Dear colleague,

Your silicon nitride lever, of stiffness $k=0.05$~N/m, approaches a flat oxide film on a wafer in dry nitrogen, and at a certain height its tip jumps to the surface. Which way does that height move, and how far, when you change one thing? I take six changes in turn: the stiffness, the strength of the attraction, the oxide thickness, a voltage, a constant force and the temperature. For each I first find the sign by reasoning and then calculate the size.

\section*{The model and its threshold}

I treat the tip as a rigid sphere of radius $R$ on a linear spring, and the sample as rigid and flat. Let $d$ be the gap between the lowest point of the tip and the surface, and $z$ the height that this point would have if the lever were undeflected. You control $z$. The deflection $s=z-d$ and the force $F$ are both counted positive towards the sample. The approach is quasi-static, and the lever has no thermal motion until the sixth change. The nitrogen is treated as vacuum, the surfaces carry neither liquid nor charge, and contact is placed at $d=0$, with no repulsion before it. The oxide is at first thick enough to count as a half-space.

For $d\ll R$, Derjaguin's approximation gives $F=-2\pi R\,W(d)$, where $W$ is the interaction energy per unit area of two parallel planes. For non-retarded, pairwise additive van der Waals forces $W=-H/(12\pi d^2)$, with a Hamaker constant $H>0$. The force and the total energy of tip and spring are then
\begin{equation}
F(d)=\frac{HR}{6d^2},\qquad U(d)=\frac{k}{2}(z-d)^2-\frac{HR}{6d}.
\label{force}
\end{equation}
With a prime for the derivative with respect to $d$,
\begin{equation}
U'(d)=k\,[Z(d)-z],\qquad Z(d)=d+\frac{F(d)}{k}.
\label{Z}
\end{equation}
A gap is in equilibrium when $Z(d)=z$, and it is stable when $Z'>0$, that is, when the stiffness exceeds the force gradient $-F'$.

The function $Z$ is convex and grows without bound at small and at large $d$, so it has a single minimum. While $z$ lies above that minimum there are two equilibria: the outer one is stable and holds your tip, and the inner one is the top of an energy barrier. They merge when $z$ reaches the minimum. For smaller $z$ we have $U'>0$ at every gap, and the tip is driven to contact. Setting $Z'=0$ gives $k=HR/(3d^3)$, so the gap, the undeflected height and the deflection at the threshold are
\begin{equation}
d_c=\left(\frac{HR}{3k}\right)^{1/3},\qquad z_c=\frac32\,d_c,\qquad s_c=\frac12\,d_c .
\label{result}
\end{equation}
On your approach curve $s_c$ is the deflection just before the jump, $d_c$ is the distance the tip travels in the jump, and $z_c$ is their sum.

For the reference case I assume a model tip with $R=50$~nm and a model Hamaker constant $H=0.6$~eV between tip and oxide. All the results below are therefore the model's, and are not measured properties of nitride or oxide. Marking reference values by the subscript $0$, I find $d_0=3.18$~nm, $z_0=4.76$~nm and $s_0=1.59$~nm. The force at the jump is $ks_0=79.4$~pN, and the ratio that Derjaguin's approximation takes to be small is $d_0/R=0.064$.

\section*{Two rules of response}

A change of $k$, $H$ or $R$ keeps the form of the force law. By Eq.~\eqref{result} the three lengths then change by a common factor, while the force at the jump, $F_c=ks_c$, follows a different power of the stiffness:
\begin{equation}
\delta\ln d_c=\tfrac13\,\delta\ln(HR)-\tfrac13\,\delta\ln k,\qquad
\delta\ln F_c=\tfrac13\,\delta\ln(HR)+\tfrac23\,\delta\ln k .
\label{scale}
\end{equation}

A change that adds a force $f(d)$ replaces $Z$ by $Z+f/k$, and the threshold is the minimum of this new function, where $k+F'+f'=0$. Expanding about $d_0$ to first order in $f$ gives $F''(d_0)\,\delta d_c+f'(d_0)=0$, with $F''(d_0)=HR/d_0^4=3k/d_0$. The displacement of the minimum does not alter its value in first order, because $Z'(d_0)=0$. Hence
\begin{equation}
\delta d_c=-\frac{d_0\,f'(d_0)}{3k},\qquad \delta z_c=\frac{f(d_0)}{k}.
\label{linear}
\end{equation}
The gap responds to the gradient of the added force, and the height responds to its value.

The signs survive beyond first order if $f$ is positive, convex and non-increasing. The new function is then still convex, and its slope at $d_0$ is $f'(d_0)/k\le0$, so its minimum cannot move inwards. It lies above $Z$ everywhere, and its minimum cannot exceed its value at $d_0$. Thus, for an added attraction of this kind and of any strength,
\begin{equation}
d_c\ge d_0,\qquad z_0<z_c\le z_0+\frac{f(d_0)}{k}.
\label{bounds}
\end{equation}

\section*{1. You fit a stiffer lever}

The jump comes where the force gradient has grown to equal $k$. A stiffer lever holds out until the gradient is larger, which happens closer to the surface, so all three lengths must fall. The attraction at the smaller gap is stronger, so the force at the jump must rise even though the deflection falls.

For an increase of $k$ by 10\%, the first-order reading of Eq.~\eqref{scale} predicts that the lengths fall by 3.33\%; the full cube root gives 3.13\%. For a large change, take a uniform rectangular lever and double its thickness at fixed length, width and elastic modulus. In Euler--Bernoulli beam theory the stiffness is proportional to the cube of the thickness, so it rises eightfold, to 0.40~N/m. The threshold lengths are then inversely proportional to the thickness: the gap is halved to 1.59~nm and the height to 2.38~nm. The force at the jump is multiplied by four and becomes 318~pN.

\section*{2. The tip is blunter, or the attraction stronger}

At each gap the force gradient is proportional to $HR$. If you increase either factor, the gradient reaches $k$ farther out, and the jump comes earlier in the approach. Since the gradient falls as $d^{-3}$, a modest increase of the gap compensates for a large increase of $HR$.

Doubling the radius to 100~nm multiplies the three lengths and the force by $2^{1/3}$, an increase of 26.0\%. The gap becomes 4.00~nm and the height 6.00~nm. Doubling $H$ at fixed radius gives the same numbers, so the jump cannot tell you which of the two has changed. If you know $k$ and $R$, Eq.~\eqref{result} offers three ways to obtain $H$:
\begin{equation}
H=\frac{3k\,d_c^3}{R}=\frac{8k\,z_c^3}{9R}=\frac{24k\,s_c^3}{R}.
\label{invert}
\end{equation}
The weak response of the lengths to $H$ becomes a strong response of the inferred $H$ to the lengths: a small relative error in any of them is tripled. I shall call the value that Eq.~\eqref{invert} returns under altered conditions the apparent Hamaker constant.

\section*{3. You thin the oxide}

Let the oxide now be a gate oxide of thickness $t=2$~nm on a substrate whose Hamaker constant with the tip is $H_s$, for which I assume 1.2~eV. The thinning replaces all oxide deeper than $t$ by material that attracts more strongly, so the jump must come earlier. It cannot come as early as over the bare substrate, because the top layer is still oxide.

By pairwise additivity the sample acts as a half-space of oxide at distance $d$ together with a half-space of strength $H_s-H$ at distance $d+t$. For $d+t\ll R$ the added force is
\begin{equation}
f(d)=\frac{(H_s-H)R}{6(d+t)^2}.
\end{equation}
Write $\eta=(H_s-H)/H$ and $\theta=t/d_0$; here $\eta=1$ and $\theta=0.630$. With $HR=3kd_0^3$, Eq.~\eqref{linear} becomes
\begin{equation}
\frac{\delta d_c}{d_0}=\frac{\eta}{3(1+\theta)^3},\qquad
\frac{\delta z_c}{z_0}=\frac{\eta}{3(1+\theta)^2}.
\end{equation}
The relative response of the height exceeds that of the gap by the factor $1+\theta$, and both change sign for a substrate with $H_s<H$. For our film these estimates are $\delta d_c=0.245$~nm and $\delta z_c=0.598$~nm.

To go beyond first order, put $u=d_c/d_0$. The condition $k+F'+f'=0$ and the value of $Z+f/k$ at its solution read
\begin{equation}
\frac{1}{u^3}+\frac{\eta}{(u+\theta)^3}=1,\qquad
\frac{z_c}{d_0}=u+\frac{1}{2u^2}+\frac{\eta}{2(u+\theta)^2}.
\end{equation}
The numerical root gives $\delta d_c=0.247$~nm and $\delta z_c=0.571$~nm. The shift of the height lies below its first-order estimate, as Eq.~\eqref{bounds} requires, and the gap of 3.42~nm lies below the bare-substrate value of 4.00~nm. The apparent Hamaker constant is $1.25\,H$ if you take it from the gap and $1.40\,H$ if you take it from the height. A layered sample thus makes the expressions in Eq.~\eqref{invert} disagree.

\section*{4. You apply a voltage}

For this change let the tip and the substrate be ideal conductors, keep the oxide of thickness $t$, and set $H_s=H$, so that without a field the threshold is the reference one. Count the voltage $V$ from the applied value at which the field in the gap vanishes. Opposite charges then face each other for either sign of $V$, so both polarities add an attraction and bring the jump earlier. The charge and the field are each proportional to $V$, so the shift must begin as $V^2$.

The gap and the oxide are capacitors in series. Their capacitance per unit area is $\varepsilon_0/(d+\ell)$, where $\varepsilon_0$ is the vacuum permittivity and $\ell=t/\varepsilon_r$; I assume a relative permittivity $\varepsilon_r=4$ for the model oxide. At fixed voltage the energy per unit area, including the work of the source, is $W=-\varepsilon_0V^2/[2(d+\ell)]$. Derjaguin's approximation, again for $d+t\ll R$, gives
\begin{equation}
f(d)=\frac{\pi\varepsilon_0RV^2}{d+\ell}.
\end{equation}
With $\beta=\pi\varepsilon_0RV^2/(kd_0^2)$ and $\lambda=\ell/d_0$, Eq.~\eqref{linear} yields
\begin{equation}
\delta d_c=\frac{\beta\,d_0}{3(1+\lambda)^2},\qquad
\delta z_c=\frac{\beta\,d_0}{1+\lambda},
\end{equation}
and the full threshold, with $u=d_c/d_0$ as before, follows from
\begin{equation}
\frac{1}{u^3}+\frac{\beta}{(u+\lambda)^2}=1,\qquad
\frac{z_c}{d_0}=u+\frac{1}{2u^2}+\frac{\beta}{u+\lambda}.
\end{equation}
At $V=0.3$~V we have $\beta=0.248$ and $\lambda=0.157$. First order predicts $\delta d_c=0.196$~nm and $\delta z_c=0.681$~nm; the full equations give 0.199~nm and 0.663~nm. If this voltage were present without your knowledge, the height would return an apparent Hamaker constant of $1.48\,H$.

What happens if you double the voltage? At each gap $Z+f/k$ is linear in $V^2$, and the minimum of a family of linear functions is concave. The shift of the height can therefore grow by a factor of at most four. At $V=0.6$~V the calculation gives $\delta z_c=2.46$~nm, a factor of 3.71. Since $z_c$ is even in $V$ and increases with $|V|$, you can locate $V=0$ as the applied voltage at which the jump comes latest.

\section*{5. A constant force acts on the tip}

Suppose that a force $f_0$, independent of the gap, pulls the tip towards the sample. It has no gradient, so it cannot alter the gap at which the gradient equals $k$. It does bend the lever, so the tip reaches that gap while the undeflected position is still higher.

Here $Z$ is raised by the constant $f_0/k$, and Eq.~\eqref{linear} holds without a higher-order term: $\delta d_c=0$ and $\delta z_c=\delta s_c=f_0/k$. For $f_0=20$~pN the height and the deflection both increase by 0.40~nm, and the tip still travels 3.18~nm in the jump. If the same force also acts far from the sample, and you take your zero of deflection there, you subtract $f_0/k$ from both quantities and recover the reference values.

How do the last four changes move the threshold? The figure shows the undeflected height $z$ at which each gap $d$ is in equilibrium, at fixed $k=0.05$~N/m, for the reference case, doubled $R$ or $H$, the oxide of 2~nm, $V=0.6$~V and $f_0=20$~pN; as you approach, the tip follows a curve from the right and jumps at its minimum. All four changes lift the minimum above $z_0$, but the constant force leaves it at $d_0$, while the other three also move it to a larger gap.

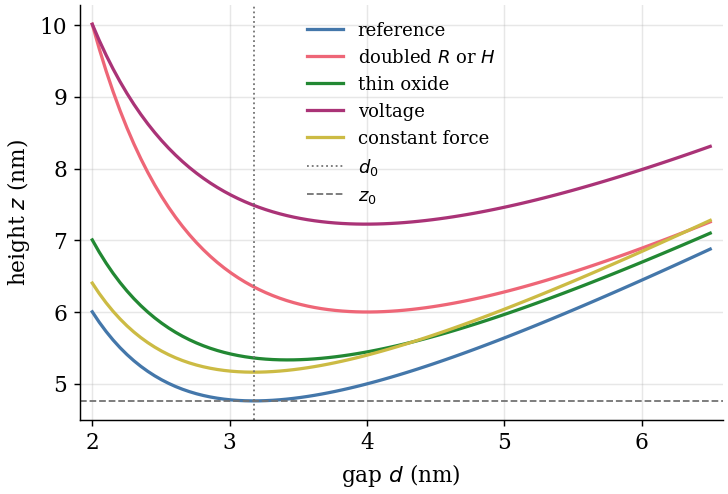

\section*{6. You allow for temperature, and raise it}

Above the threshold the stable gap is separated from contact by a barrier, and thermal motion can carry the tip over it. Call the inner and outer equilibria $d_1$ and $d_2$, so that the barrier is $\Delta U=U(d_1)-U(d_2)$. Since $U$ is stationary at both, the derivative of $\Delta U$ with respect to $z$ is $k(d_2-d_1)>0$. The barrier thus grows from zero as $z$ rises above $z_0$, and a warmer lever, which can cross a higher barrier, jumps from a greater height. It leaves from $d_2>d_0$, where the attraction is weaker, so the deflection before the jump must fall while the gap and the height rise.

To find the size I take as a premise the Arrhenius escape rate $\nu\exp(-\Delta U/k_BT)$, where $T$ is the temperature and $k_B$ is Boltzmann's constant. I define the threshold as the height at which this rate equals $1/\tau$, with $\tau$ the time for which you hold each height, and I take $d_c=d_2$ there. I assume $\nu=10$~kHz and $\tau=0.1$~s, and keep $\nu$, $k$, $H$ and $R$ independent of temperature. The condition for the jump is then
\begin{equation}
\frac{\Delta U}{kd_0^2}=b,\qquad b=\frac{k_BT\,\ln(\nu\tau)}{kd_0^2}.
\label{b}
\end{equation}

Put $x=d/d_0$. By Eqs.~\eqref{force} and \eqref{Z}, an equilibrium has
\begin{equation}
\frac{z}{d_0}=x+\frac{1}{2x^2},\qquad \frac{U}{kd_0^2}=\frac{1}{8x^4}-\frac{1}{2x}.
\label{equil}
\end{equation}
The two equilibria $x_1<x_2$ belong to the same $z$, which requires $x_1+x_2=2x_1^2x_2^2$. With $p=x_1x_2$ and $D=x_2-x_1$ this gives $x_2^4-x_1^4=2p^2D(D^2+2p)$, and therefore
\begin{equation}
\frac{\Delta U}{kd_0^2}=\frac{D(D^2+2p)}{4p^2}-\frac{D}{2p}=\frac{(x_2-x_1)^3}{2(x_1+x_2)}.
\label{barrier}
\end{equation}
For small $b$ the equilibria lie close to the minimum of $Z$, where $z/d_0=\frac32+\frac32(x-1)^2$ to leading order. They are then $x=1\mp y$ with $y$ small, Eq.~\eqref{barrier} reduces to $2y^3$, and Eq.~\eqref{b} gives
\begin{equation}
\delta d_c=d_0\left(\frac b2\right)^{1/3},\qquad
\delta z_c=\frac32\,d_0\left(\frac b2\right)^{2/3}.
\label{thermal}
\end{equation}
For general $b$, introduce the ratio $r=x_2/x_1$. The relation between the two equilibria and the condition for the jump become
\begin{equation}
x_1^3=\frac{1+r}{2r^2},\qquad \frac{x_1^2\,(r-1)^3}{2(r+1)}=b .
\label{full}
\end{equation}
Their solution with $r>1$ fixes $d_c=r\,x_1d_0$, and Eq.~\eqref{equil} then supplies the height.

In our model $kd_0^2=3.15$~eV, so that $b=0.0567$ at $T=300$~K. Equation~\eqref{thermal} estimates $\delta d_c=0.969$~nm and $\delta z_c=0.443$~nm, and Eq.~\eqref{full} gives 1.18~nm and 0.439~nm. The gap grows by more than the height does, and the deflection before the jump falls from 1.59~nm to 0.843~nm. The apparent Hamaker constant is $2.59\,H$ from the gap, $1.30\,H$ from the height and $0.149\,H$ from the deflection. At this temperature the height is the least biased of the three.

If you now warm the lever to 400~K, Eq.~\eqref{thermal} predicts that the thermal shift of the height grows as $T^{2/3}$, by a factor of 1.21. The full solution gives 0.530~nm, a factor of 1.21. A longer holding time acts in the same direction, through the logarithm in Eq.~\eqref{b}. A stiffer lever acts against it: $kd_0^2$ is proportional to $k^{1/3}$, so the eightfold stiffness of the first change halves $b$.

\section*{Telling the changes apart}

The table collects the full solutions, with lengths in nanometres and the deflection counted from the force-free lever. Each row departs from the reference by one of the changes above, so thermal motion enters the last two rows alone.

\begin{center}
\begin{tabular}{lcccc}
Condition & $d_c$ & $z_c$ & $s_c$ & $z_c/d_c$\\
\hline
Reference & 3.18 & 4.76 & 1.59 & $3/2$\\
Eightfold $k$ & 1.59 & 2.38 & 0.79 & $3/2$\\
Doubled $R$ or $H$ & 4.00 & 6.00 & 2.00 & $3/2$\\
Oxide of 2 nm & 3.42 & 5.34 & 1.91 & 1.56\\
$V=0.3$ V & 3.38 & 5.43 & 2.05 & 1.61\\
$V=0.6$ V & 3.99 & 7.23 & 3.23 & 1.81\\
$f_0=20$ pN & 3.18 & 5.16 & 1.99 & 1.63\\
$T=300$ K & 4.36 & 5.20 & 0.84 & 1.19\\
$T=400$ K & 4.51 & 5.29 & 0.79 & 1.18
\end{tabular}
\end{center}

The last column follows a rule. At a mechanical threshold the total force $G=F+f$ satisfies both $G=ks_c$ and $-G'=k$, so
\begin{equation}
\frac{z_c}{d_c}=1+\frac1n,\qquad n=-\frac{d_c\,G'(d_c)}{G(d_c)}.
\end{equation}
The exponent $n$ is the mean of the corresponding exponents of the separate forces, weighted by those forces. These are $2$ for the oxide half-space, $2d_c/(d_c+t)$ for the buried substrate, $d_c/(d_c+\ell)$ for the voltage and $0$ for the constant force. Each of our added attractions therefore brings $n$ below $2$ and raises the ratio above $3/2$. Thermal escape gives instead $z_c/d_c=1+1/(2x_2^3)$, which is below $3/2$ because $x_2>1$.

For the model lever without thermal motion, the ratio $z_c/d_c$ thus sorts the first five changes into two groups. It stays at $3/2$ when you change $k$, $R$ or $H$, and it rises above $3/2$ when you thin the oxide over a substrate with $H_s>H$, apply a voltage, or add a constant force towards the sample.

With best regards